\paragraph{What the symbols mean.} The positive background fills $z<0$ with density $\bar n=k_F^3/(3\pi^2)$. Independent electrons of mass $m$ at zero temperature move in an effective potential $V(z)=\hbar^2v(z)/(2m)$. Three premises hold throughout: $v=0$ for $z<-b$; $v\ge 0$ everywhere; and far outside $v$ exceeds $k_F^2$ by a fixed positive margin. For each $k$ in $0<k\le k_F$ the solution that decays outward is scaled so that
\begin{equation}
\psi_k(z)=\sin\left[kz-\gamma(k)\right],\qquad z<-b .
\label{phase}
\end{equation}
The phase $\gamma$ is thus measured from the background edge, and it is taken as smooth in $k$. Let $N_s$ be the number of electrons per area in excess of the background. The sum rule reads
\begin{equation}
\frac{2}{k_F^2}\int_0^{k_F}k\,\gamma(k)\,dk=\frac{\pi}{4}+\frac{2\pi^2N_s}{k_F^2},
\qquad \gamma(0)=0 ,
\label{rule}
\end{equation}
and a neutral surface has $N_s=0$. The weight $2k/k_F^2$ integrates to 1, so the left side is an average phase $\langle\gamma\rangle$.

\paragraph{Why $\gamma(0)=0$ can be demanded, and why it must be.} At $k=0$ the decaying solution obeys $\psi''=v\psi$. Take it positive far outside, where its slope is negative. Followed inward it stays convex, so it keeps growing, and in the flat region it is proportional to $d-z$ with some constant $d$. At a fixed point $z_1<-b$ the logarithmic derivative $k\cot(kz_1-\gamma)$ therefore tends to the finite, nonzero value $1/(z_1-d)$ as $k\to0$. Hence $\tan\gamma\to0$, and $\gamma(0)$ is a multiple of $\pi$. Adding $\pi$ to $\gamma$ flips the sign of $\psi_k$ and leaves the density alone, but it raises the left side of (\ref{rule}) by $\pi$. The choice $\gamma(0)=0$ removes this freedom.

\paragraph{First derivation: count the levels of a slab.} Let the background fill $-L<z<0$. Keep $v(z)$ in the right half, $z>-L/2$, and mirror it into the left half, with $L>2b$. Every level is odd or even about the midpoint. An odd one vanishes there, so $kL/2+\gamma$ is a multiple of $\pi$. An even one has zero slope there, so $kL/2+\gamma$ is an odd multiple of $\pi/2$. Together,
\begin{equation}
kL+2\gamma(k)=n\pi .
\label{quant}
\end{equation}
For large $L$ the left side increases with $k$, from zero at $k=0$, so each $n=1,2,\dots$ up to the Fermi level gives one $k_n$. The value $n=0$ gives no level: at $k=0$ the solution $d-z$ has nonzero slope at the midpoint, and it does not vanish there once $L>-2d$. Since $v\ge0$, no level lies below the flat bottom either.

\paragraph{Where the half comes from.} Level $n$ is filled for parallel wavevectors inside a circle of area $\pi(k_F^2-k_n^2)$. With two spins it holds $(k_F^2-k_n^2)/(2\pi)$ electrons per area. Let $k(x)$ solve (\ref{quant}) with $n$ replaced by a continuous $x$, and let $f(x)=k_F^2-k(x)^2$ up to the point $x_F$ where it vanishes, and zero beyond. The trapezoidal rule gives
\begin{equation}
\sum_{n\ge1}f(n)=\int_0^{x_F}f(x)\,dx-\frac{f(0)}{2}+O(1/L),\qquad f(0)=k_F^2 .
\label{trap}
\end{equation}
The error has this order because $f''$ is of order $1/L^2$ over a range of order $L$, while the kink at $x_F$ has a slope of order $1/L$. There is no half term at the upper end, since $f(x_F)=0$.

\paragraph{Closing the count.} With $dx=(L+2\gamma')\,dk/\pi$ the number of electrons per area is
\begin{equation}
N=\frac{1}{2\pi^2}\int_0^{k_F}(k_F^2-k^2)(L+2\gamma')\,dk-\frac{k_F^2}{4\pi}+O(1/L).
\end{equation}
The term in $L$ is $\bar nL$, the background. In the other, integration by parts has no boundary term, because $\gamma(0)=0$ and $k_F^2-k^2$ vanishes at $k_F$:
\begin{equation}
\int_0^{k_F}(k_F^2-k^2)\gamma'\,dk=2\int_0^{k_F}k\gamma\,dk .
\label{parts}
\end{equation}
The slab has two equal faces, so $N-\bar nL\to2N_s$ and
\begin{equation}
N_s=\frac{1}{\pi^2}\int_0^{k_F}k\gamma\,dk-\frac{k_F^2}{8\pi}.
\label{excess}
\end{equation}
Multiplication by $2\pi^2/k_F^2$ gives (\ref{rule}).

\paragraph{Second derivation: integrate the density of one surface.} Now the metal is semi-infinite and no level is counted. In a long normalization length $D$ the wavenumbers are spaced by $\pi/D$ and the normalized density of a state is $2\psi_k^2/D$. With the filling $(k_F^2-k^2)/(2\pi)$ this gives
\begin{equation}
n(z)=\frac{1}{\pi^2}\int_0^{k_F}(k_F^2-k^2)\,\psi_k(z)^2\,dk .
\label{density}
\end{equation}
Replacing $\psi_k^2$ by its bulk mean $1/2$ returns $\bar n$, which confirms the prefactor.

\paragraph{The integral of $\psi_k^2$ without knowing $\psi_k$.} Differentiate $\psi''=(v-k^2)\psi$ with respect to $k$ and combine the two equations:
\begin{equation}
\frac{d}{dz}\left(\psi'\,\partial_k\psi-\psi\,\partial_k\psi'\right)=2k\psi^2 .
\end{equation}
The bracket vanishes far outside. In the flat region (\ref{phase}) makes it $k(z-\gamma')-\frac12\sin(2kz-2\gamma)$. Integration from $-Z$, with $Z>b$, yields
\begin{equation}
\int_{-Z}^{\infty}\psi_k^2\,dz=\frac{Z+\gamma'}{2}-\frac{\sin(2kZ+2\gamma)}{4k}.
\label{wronski}
\end{equation}

\paragraph{The oscillating term does not average away.} Insert (\ref{wronski}) into (\ref{density}) and use (\ref{parts}). The number of electrons per area in $z>-Z$ is
\begin{equation}
N(Z)=\bar nZ+\frac{1}{\pi^2}\int_0^{k_F}k\gamma\,dk
-\frac{1}{4\pi^2}\int_0^{k_F}\frac{k_F^2-k^2}{k}\sin(2kZ+2\gamma)\,dk .
\end{equation}
Write $\sin(2kZ+2\gamma)=\sin 2kZ\,\cos2\gamma+\cos2kZ\,\sin2\gamma$. Since $\gamma(0)=0$, the ratio $\sin(2\gamma)/k$ is bounded, and the second part tends to zero by the Riemann--Lebesgue lemma. In the first part $\sin(2kZ)/k$ acts as $\pi/2$ times the value of its cofactor at $k=0$ (Dirichlet's integral). Hence
\begin{equation}
\lim_{Z\to\infty}\int_0^{k_F}\frac{k_F^2-k^2}{k}\sin(2kZ+2\gamma)\,dk=\frac{\pi}{2}k_F^2 .
\label{dirichlet}
\end{equation}
So $N_s=\lim\,[N(Z)-\bar nZ]$ is again (\ref{excess}), and (\ref{rule}) follows. The $\pi/4$ that came from the missing level $n=0$ in the slab comes here from the long-wave end of the density oscillations.

\paragraph{A linear potential: the phase.} Let $V=0$ for $z<z_0$ and $V=F(z-z_0)$ for $z>z_0$. With $\ell=(\hbar^2/2mF)^{1/3}$ and $\kappa=k\ell$ the decaying solution on the ramp is proportional to $\mathrm{Ai}[(z-z_0)/\ell-\kappa^2]$. Put $\gamma=kz_0+\eta$. Matching the logarithmic derivative at $z_0$ gives
\begin{equation}
\eta=\frac{\pi}{2}+\arctan\frac{\mathrm{Ai}'(-\kappa^2)}{\kappa\,\mathrm{Ai}(-\kappa^2)},\qquad 0<\kappa^2<a_1 ,
\label{eta}
\end{equation}
where $-a_1$, with $a_1=2.34$, is the first zero of $\mathrm{Ai}$. Because $\mathrm{Ai}'(0)<0$, this branch starts from $\eta(0)=0$.

\paragraph{A linear potential: the rule fixes its place.} The part $kz_0$ contributes $2k_Fz_0/3$ to the average phase, so (\ref{rule}) becomes
\begin{equation}
z_0=\frac{3}{2k_F}\left[\frac{\pi}{4}+\frac{2\pi^2N_s}{k_F^2}-\langle\eta\rangle\right],
\qquad \langle\eta\rangle=\frac{2}{k_F^2}\int_0^{k_F}k\,\eta\,dk .
\label{place}
\end{equation}
Take a model metal gate electrode with an assumed electron density of 50 nm$^{-3}$ and an assumed slope $F$ of 30 eV/nm. Then $k_F=11.4$ nm$^{-1}$ and $\ell=0.108$ nm, so $k_F\ell=1.23$, whose square lies below $a_1$ as (\ref{eta}) requires. The average is $\langle\eta\rangle=1.27$, which exceeds $\pi/4$. The neutral electrode therefore has its ramp starting inside the background, 63.7 pm from the edge.

The slope $F$ is varied in the figure, which shows the start $z_0$ of the ramp for a neutral surface at the fixed electron density of 50 nm$^{-3}$. A steeper ramp starts farther out: $z_0$ lies inside the background for gentle slopes, crosses its edge, and lies outside for steep ones.

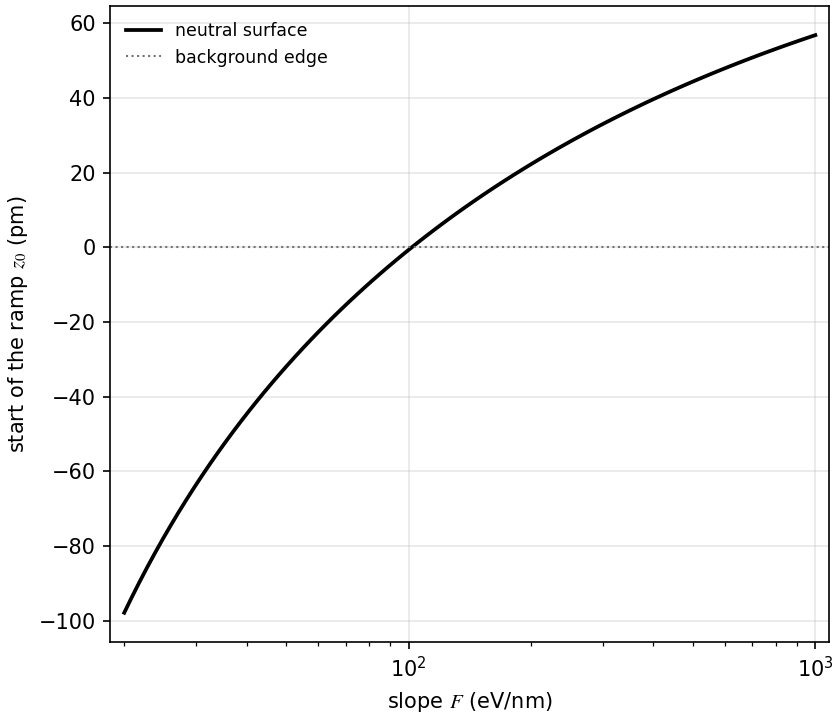

\paragraph{What an excess charge does to the ramp.} At fixed slope and density, (\ref{place}) moves $z_0$ outward by $3\pi^2N_s/k_F^3=N_s/\bar n$. This is the thickness of a layer of bulk density that holds the excess. For an assumed excess of 0.1 nm$^{-2}$ the shift is 2.00 pm.

\paragraph{What each route assumes.} Both use the premises of the first comment: independent electrons, a parabolic dispersion with one mass, zero temperature, two spins, a flat interior, no level below its bottom, and a smooth $\gamma$ with $\gamma(0)=0$. Neither asks that $V$ follow from the electron density.

The slab route assumes in addition two mirror-image faces at a common Fermi level, and that each face of a thick slab carries the excess $N_s$ of a single surface. It needs the level condition (\ref{quant}) and the trapezoidal rule, but no normalized wave function and no density profile.

The density route assumes the continuum normalization behind (\ref{density}), and that $\psi_k$ and $\partial_k\psi_k$ decay outside. It needs the limit (\ref{dirichlet}), but no second face and no numbering of levels.